\section{Conductivity of a degenerate electron gas at the Ioffe--Regel limit}
\label{app:ir}

The Ioffe--Regel limit is taken here as the condition $k_{\mathrm F}\ell=1$, where $k_{\mathrm F}$ is the Fermi wave number and $\ell$ the mean free path. For a spin-degenerate, single parabolic band, the Drude conductivity at this limit is
\begin{equation}
\sigma_{\mathrm{IR}}^{(3)}=\frac{e^2k_{\mathrm F}}{3\pi^2\hbar},
\qquad
\sigma_{\mathrm{IR}}^{(2)}=\frac{e^2}{h},
\label{eq:result}
\end{equation}
in three and in two dimensions. The first is a conductivity in S/m. The second is a sheet conductance in S, and it contains neither the carrier density nor the mass. The derivation starts from the Boltzmann equation, obtains the Drude formula, and then inserts the condition on $k_{\mathrm F}\ell$.

\subsection{Premises and conventions}

SI units are used, $e>0$ is the elementary charge, an electron carries the charge $-e$, and $h=2\pi\hbar$. The number of dimensions is $d=3$ or $d=2$, and $n_d$ is the number of electrons per volume or per area. The premises are as follows.
\begin{enumerate}
\item The electrons occupy one isotropic parabolic band, $E=\hbar^2k^2/(2m)$, with effective mass $m$, one valley and two spin states per wave vector. The velocity is $\mathbf v=\hbar\mathbf k/m$.
\item The gas is degenerate. The limit of zero temperature is taken, so that the states with $k<k_{\mathrm F}$ are filled in equilibrium.
\item Scattering is elastic, conserves spin and is isotropic: the rate $W_{\mathbf k\mathbf k'}$ from $\mathbf k$ to $\mathbf k'$ is symmetric, vanishes unless $E(\mathbf k)=E(\mathbf k')$, and does not depend on the angle between the two wave vectors.
\item The applied field $F$ is static, uniform and directed along $x$. The response is computed to first order in $F$.
\item The Boltzmann equation is used up to and including $k_{\mathrm F}\ell=1$. This premise defines the limiting conductivity. Interference between successive scattering events is not part of the description, so the result makes no statement about the localization of the states.
\end{enumerate}

\subsection{Carrier density and Fermi wave number}

Periodic boundary conditions in a volume (or area) $L^d$ allow one wave vector per $(2\pi/L)^d$ of $k$-space. With two spin states per wave vector, the densities are
\begin{align}
n_3&=\frac{2}{(2\pi)^3}\int_0^{k_{\mathrm F}}4\pi k^2\,dk=\frac{k_{\mathrm F}^3}{3\pi^2},
\label{eq:n3}\\
n_2&=\frac{2}{(2\pi)^2}\int_0^{k_{\mathrm F}}2\pi k\,dk=\frac{k_{\mathrm F}^2}{2\pi}.
\label{eq:n2}
\end{align}
In both cases $n_d\propto k_{\mathrm F}^d\propto E_{\mathrm F}^{d/2}$, where $E_{\mathrm F}=\hbar^2k_{\mathrm F}^2/(2m)$. The density of states at the Fermi energy, with both spins counted, is therefore
\begin{equation}
D(E_{\mathrm F})=\frac{dn_d}{dE_{\mathrm F}}=\frac{d}{2}\,\frac{n_d}{E_{\mathrm F}},
\label{eq:dos}
\end{equation}
where the factor $d/2$ on the right contains the number of dimensions.

\subsection{Solution of the Boltzmann equation}

The field changes the wave vector of an electron according to $\hbar\,dk_x/dt=-eF$. In a steady and uniform state, the occupation $f(\mathbf k)$ of each spin state obeys
\begin{equation}
-\frac{eF}{\hbar}\frac{\partial f}{\partial k_x}
=-\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\left[f(\mathbf k)-f(\mathbf k')\right].
\label{eq:boltzmann}
\end{equation}
The products $f(\mathbf k)f(\mathbf k')$ that express the exclusion principle have cancelled on the right, because $W$ is symmetric.

Write $f=f_0(E)+g(\mathbf k)$, where $f_0$ is the equilibrium occupation and $g$ is of first order in $F$. The function $f_0$ drops out of the right-hand side, since $W$ connects states of equal energy. On the left, to first order, $f$ is replaced by $f_0$, and the chain rule gives $\partial f_0/\partial k_x=\hbar v_x\,\partial f_0/\partial E$. Hence
\begin{equation}
eFv_x\frac{\partial f_0}{\partial E}
=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\left[g(\mathbf k)-g(\mathbf k')\right].
\label{eq:linear}
\end{equation}

The left-hand side is $v_x$ times a function of energy, which suggests the same form for $g$. For such a $g$ the sum over $g(\mathbf k')$ vanishes: $W$ is the same for $\mathbf k'$ and $-\mathbf k'$, while $g$ changes sign. What remains is $g(\mathbf k)/\tau$, with
\begin{equation}
\frac1{\tau(E)}=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'} .
\label{eq:tau}
\end{equation}
The time that governs the current is thus the same as the mean time between scattering events. Equation~\eqref{eq:linear} is solved by
\begin{equation}
g(\mathbf k)=eF\tau v_x\frac{\partial f_0}{\partial E}.
\label{eq:g}
\end{equation}
A function of energy alone could be added to $g$. It is even in $\mathbf k$, so it carries no current.

The sign can be checked on the Fermi surface. To first order, Eq.~\eqref{eq:g} equals the change of $f_0$ when its argument $k_x$ is replaced by $k_x+eF\tau/\hbar$. The filled region is displaced by $-eF\tau/\hbar$, against the field, as the negative charge requires.

\subsection{The Drude formula}

The current density is the charge $-e$ times the velocity, summed over the occupied states. The equilibrium part gives zero by symmetry, and
\begin{equation}
j_x=-2e\int\!\frac{d^dk}{(2\pi)^d}\,v_xg
=2e^2F\int\!\frac{d^dk}{(2\pi)^d}\,\tau v_x^2
\left(-\frac{\partial f_0}{\partial E}\right).
\label{eq:current}
\end{equation}
At zero temperature $-\partial f_0/\partial E=\delta(E-E_{\mathrm F})$, which restricts the integral to the Fermi surface. There $v=v_{\mathrm F}=\hbar k_{\mathrm F}/m$, and the average of $v_x^2$ over directions is $v_{\mathrm F}^2/d$, because the $d$ components contribute equally to $v^2$. The remaining integral over the delta function, with the factor 2 for spin, is $D(E_{\mathrm F})$. With $\tau$ now denoting $\tau(E_{\mathrm F})$, the conductivity $\sigma=j_x/F$ is
\begin{equation}
\sigma=\frac{e^2}{d}\,D(E_{\mathrm F})\,v_{\mathrm F}^2\tau
=\frac{n_de^2v_{\mathrm F}^2\tau}{2E_{\mathrm F}}
=\frac{n_de^2\tau}{m}.
\label{eq:drude}
\end{equation}
The second form uses Eq.~\eqref{eq:dos}, and the third uses $E_{\mathrm F}=mv_{\mathrm F}^2/2$. This is the Drude formula, with the scattering time taken at the Fermi energy.

\subsection{Elimination of the mass and the scattering time}

The mean free path is the distance covered at the Fermi velocity in the time $\tau$,
\begin{equation}
\ell=v_{\mathrm F}\tau=\frac{\hbar k_{\mathrm F}\tau}{m}.
\label{eq:mfp}
\end{equation}
Therefore $\tau/m=\ell/(\hbar k_{\mathrm F})$, and Eq.~\eqref{eq:drude} becomes
\begin{equation}
\sigma=\frac{n_de^2\ell}{\hbar k_{\mathrm F}} .
\label{eq:sigmal}
\end{equation}
The mass has disappeared. Inserting the densities \eqref{eq:n3} and \eqref{eq:n2} gives
\begin{align}
\sigma^{(3)}&=\frac{e^2k_{\mathrm F}}{3\pi^2\hbar}\,(k_{\mathrm F}\ell),
\label{eq:s3}\\
\sigma^{(2)}&=\frac{e^2}{2\pi\hbar}\,(k_{\mathrm F}\ell)=\frac{e^2}{h}\,(k_{\mathrm F}\ell).
\label{eq:s2}
\end{align}
In three dimensions one factor $k_{\mathrm F}$ is left over and supplies the inverse length that a conductivity needs. In two dimensions no length is left over.

\subsection{Meaning of the condition on the mean free path}

An electron that starts at $x=0$ with wave number $k_{\mathrm F}$ along $x$ has the probability $e^{-x/\ell}$ of reaching $x$ without being scattered. Its unscattered amplitude can be represented by
\begin{equation}
\psi(x)=e^{ik_{\mathrm F}x-x/(2\ell)}\quad(x>0),
\label{eq:psi}
\end{equation}
with $\psi=0$ for $x<0$, so that $|\psi|^2$ decays as required. Its spectrum of wave numbers $q$ is
\begin{equation}
\left|\int_0^\infty\psi(x)\,e^{-iqx}\,dx\right|^2
=\frac{1}{(q-k_{\mathrm F})^2+1/(4\ell^2)} .
\label{eq:lorentz}
\end{equation}
This Lorentzian falls to half its maximum at $q-k_{\mathrm F}=\pm1/(2\ell)$. Its full width at half maximum is
\begin{equation}
\Delta q=\frac1\ell,\qquad\text{so that}\qquad
\frac{\Delta q}{k_{\mathrm F}}=\frac{1}{k_{\mathrm F}\ell}.
\label{eq:width}
\end{equation}
At $k_{\mathrm F}\ell=1$ the spread in wave number equals the wave number itself. Equivalently, the mean free path is the Fermi wavelength $2\pi/k_{\mathrm F}$ divided by $2\pi$, and the phase of the wave advances by one radian between scattering events.

The same condition can be expressed as an energy. From Eq.~\eqref{eq:mfp},
\begin{equation}
\frac{\hbar}{\tau}=\frac{\hbar^2k_{\mathrm F}}{m\ell}
=\frac{2E_{\mathrm F}}{k_{\mathrm F}\ell},
\label{eq:gamma}
\end{equation}
so that $\hbar/\tau=2E_{\mathrm F}$ at the limit.

\subsection{The limiting conductivity}

Setting $k_{\mathrm F}\ell=1$ in Eqs.~\eqref{eq:s3} and \eqref{eq:s2} gives Eq.~\eqref{eq:result}. Three consequences follow.

First, the limit can be written in terms of the density. With $k_{\mathrm F}=(3\pi^2n_3)^{1/3}$,
\begin{equation}
\sigma_{\mathrm{IR}}^{(3)}=\frac{e^2}{\hbar}\,\frac{n_3^{1/3}}{(3\pi^2)^{2/3}} .
\label{eq:sn}
\end{equation}
The mobility $\mu=\sigma/(n_de)$ follows from Eq.~\eqref{eq:sigmal} as $\mu=e\ell/(\hbar k_{\mathrm F})$. At the limit it is
\begin{equation}
\mu_{\mathrm{IR}}=\frac{e}{\hbar k_{\mathrm F}^2}
\label{eq:mu}
\end{equation}
in both dimensions. In three dimensions the limiting mobility falls as $n_3^{-2/3}$ while the limiting conductivity rises as $n_3^{1/3}$. In two dimensions $\mu_{\mathrm{IR}}=e/(hn_2)$, and its product with $n_2e$ is the constant $e^2/h$.

Second, the convention for the limit enters linearly. If the condition is $k_{\mathrm F}\ell=c$, both conductivities in Eq.~\eqref{eq:result} are multiplied by $c$. The condition $\ell=2\pi/k_{\mathrm F}$, a mean free path of one Fermi wavelength, corresponds to $c=2\pi$.

Third, the degeneracy matters. Let there be $g_{\mathrm t}$ equivalent states per wave vector, spin included, each set having the same isotropic mass and the same $\tau$. The densities \eqref{eq:n3} and \eqref{eq:n2} are then multiplied by $g_{\mathrm t}/2$ at fixed $k_{\mathrm F}$, and so are the conductivities. The sheet conductance at the limit becomes $g_{\mathrm t}e^2/(2h)$, which is $e^2/h$ for $g_{\mathrm t}=2$.

\subsection{Illustration: a strongly disordered oxide electrode}

Consider a model of a tin-doped indium oxide electrode that satisfies the premises above. Its assumed electron density is $n_3=0.5\,\mathrm{nm}^{-3}$ and its assumed effective mass is $m=0.3\,m_{\mathrm e}$, with $m_{\mathrm e}$ the free-electron mass. The film thickness is $t=100$~nm, and the sheet resistance in the limit of zero temperature is set to $R=300\,\Omega$. The numbers below belong to this model.

The Fermi wave number is
\begin{equation}
k_{\mathrm F}=(3\pi^2n_3)^{1/3}=2.46\ \mathrm{nm}^{-1}.
\label{eq:kfnum}
\end{equation}
Between hard walls, the wave numbers across the film are spaced by $\pi/t$. The Fermi wave number is 78.2 times this spacing, and the sum over these wave numbers is replaced by an integral. The film is thus treated as three-dimensional, and Eq.~\eqref{eq:result} gives
\begin{equation}
\sigma_{\mathrm{IR}}^{(3)}=202\ \mathrm{S/cm}.
\label{eq:snum}
\end{equation}

The sheet conductance of the film at the limit is the conductivity times the thickness,
\begin{equation}
\sigma_{\mathrm{IR}}^{(3)}t=\frac{e^2k_{\mathrm F}t}{3\pi^2\hbar}
=\frac{e^2}{h}\,\frac{2k_{\mathrm F}t}{3\pi},
\label{eq:film}
\end{equation}
which corresponds to a sheet resistance of 495~$\Omega$. The two-dimensional limit is $h/e^2=25.8\ \mathrm{k}\Omega$. The film reaches its limit at a sheet resistance lower by the factor $2k_{\mathrm F}t/(3\pi)=52.1$. The value $h/e^2$ is therefore not the criterion for this film.

The conductivity of the model electrode is $\sigma=1/(Rt)$. By Eq.~\eqref{eq:s3}, its ratio to the limiting value is
\begin{equation}
k_{\mathrm F}\ell=\frac{\sigma}{\sigma_{\mathrm{IR}}^{(3)}}
=\frac{3\pi^2\hbar}{e^2k_{\mathrm F}Rt}=1.65.
\label{eq:xnum}
\end{equation}
Table~\ref{tab:ir} compares the electrode with the limit at the same density. The mean free path is $(k_{\mathrm F}\ell)/k_{\mathrm F}$, the mobility is $\sigma/(n_3e)$, and $\hbar/\tau$ follows from Eq.~\eqref{eq:gamma} with $E_{\mathrm F}=0.766$~eV. The assumed mass enters $E_{\mathrm F}$ and $\hbar/\tau$; the other entries do not depend on it.

\begin{table}[h]
\caption{Model electrode and Ioffe--Regel limit at equal electron density and thickness.}
\label{tab:ir}
\begin{tabular}{lcc}
\hline
Quantity & Electrode & Limit \\
\hline
$k_{\mathrm F}\ell$ & 1.65 & 1 \\
Mean free path (nm) & 0.673 & 0.407 \\
Conductivity (S/cm) & 333 & 202 \\
Sheet resistance ($\Omega$) & 300 & 495 \\
Mobility (cm$^2$/(V\,s)) & 4.16 & 2.52 \\
$\hbar/\tau$ (eV) & 0.927 & 1.53 \\
\hline
\end{tabular}
\end{table}

The electrode lies above the limit. At fixed density and thickness, its sheet resistance would have to rise by the factor $k_{\mathrm F}\ell=1.65$ to reach it. The density enters Eq.~\eqref{eq:xnum} through $k_{\mathrm F}\propto n_3^{1/3}$. If it were twice the assumed value, with $R$ and $t$ unchanged, the result would be $k_{\mathrm F}\ell=1.31$, and the electrode would still lie above the limit.

The dependence of the limiting conductivity on density, Eq.~\eqref{eq:sn}, is plotted together with the conductivity $1/(Rt)$ of the electrode, for fixed $R=300\,\Omega$ and $t=100$~nm. The limit rises with density and meets the electrode's conductivity at $n_3=2.25\,\mathrm{nm}^{-3}$. At lower densities, including the assumed one, the electrode lies above the limit.

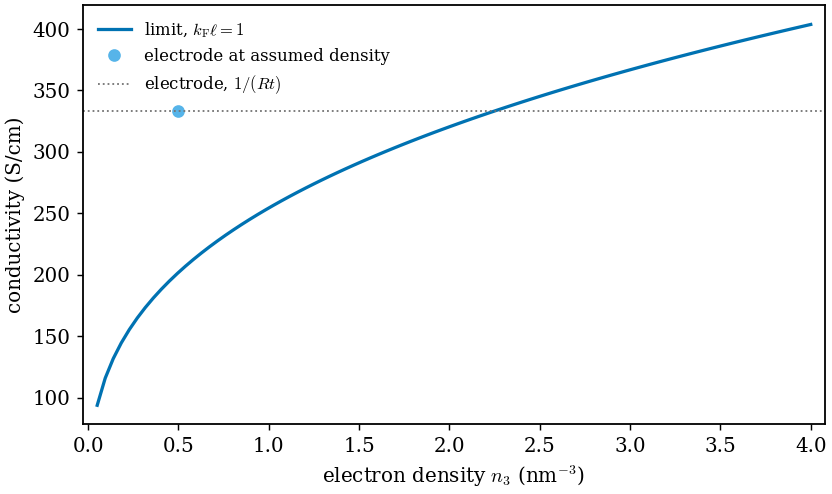

